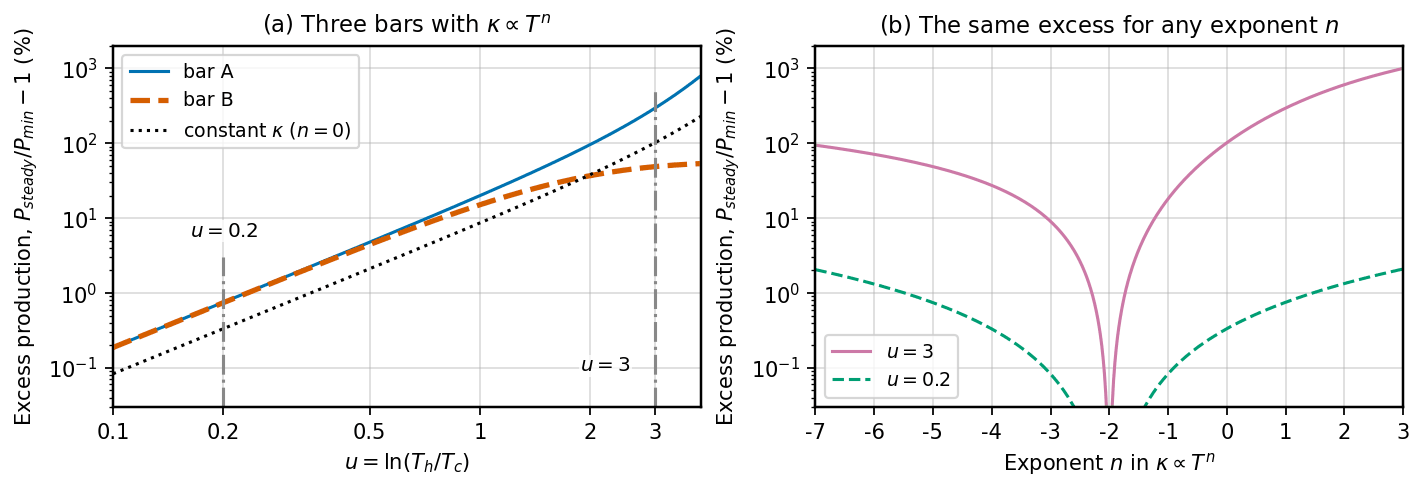

How does the conductivity of bar B depend on temperature? The model bar is uniform, with insulated sides and ends held at $T_h$ and $T_c$, and $\kappa \propto T^n$. The excess compares its steady entropy production with the least that any temperature profile between the same ends could give. That is enough to recover $n$.

**Magnitude, from small $u$.** The excess vanishes only if $\kappa T^2$, the Onsager coefficient for heat flow, is constant along the bar. To leading order it therefore measures the squared logarithmic variation of $\kappa T^2$, which is $(n+2)u$ from end to end:

$$\frac{P_{steady}}{P_{min}}-1\simeq\frac{(n+2)^2u^2}{48}.$$

At the $u=0.2$ marker in (a), the dashed orange curve reads $0.75\pm0.05\,\%$. Hence

$$|n+2|=\frac{\sqrt{48\times0.0075}}{0.2}=3.0\pm0.1,$$

since the square root halves the relative reading error of 7 %. Two exponents remain, $1.0$ and $-5.0$, and the blue curve lying under the orange one shows that this end of the plot cannot separate them.

**Sign, from large $u$.** At the $u=3$ marker, orange reads about $50\pm4\,\%$. Carry that height across to the pink curve in (b). It cuts both arms, but only one of the cuts falls on a candidate. There the pink curve changes by roughly 20 percentage points per unit of $n$, so this second reading fixes the exponent to about $\pm0.2$, independently of the first. The root it selects is

$$n_B=-5.0\pm0.1.$$

**Check, from the bend.** For $n<-1$, the exponentials in the exact ratio cancel as $u\to\infty$, leaving a ceiling:

$$\frac{P_{steady}}{P_{min}}\to\frac{n^2}{4|n+1|}=\frac{25}{16}.$$

The excess of bar B should thus level off at 56 %, which is where the orange curve is heading at the right edge of (a). With $n=1$ there is no ceiling: the ratio eventually grows as $e^{u}$, and the blue curve is already turning upwards.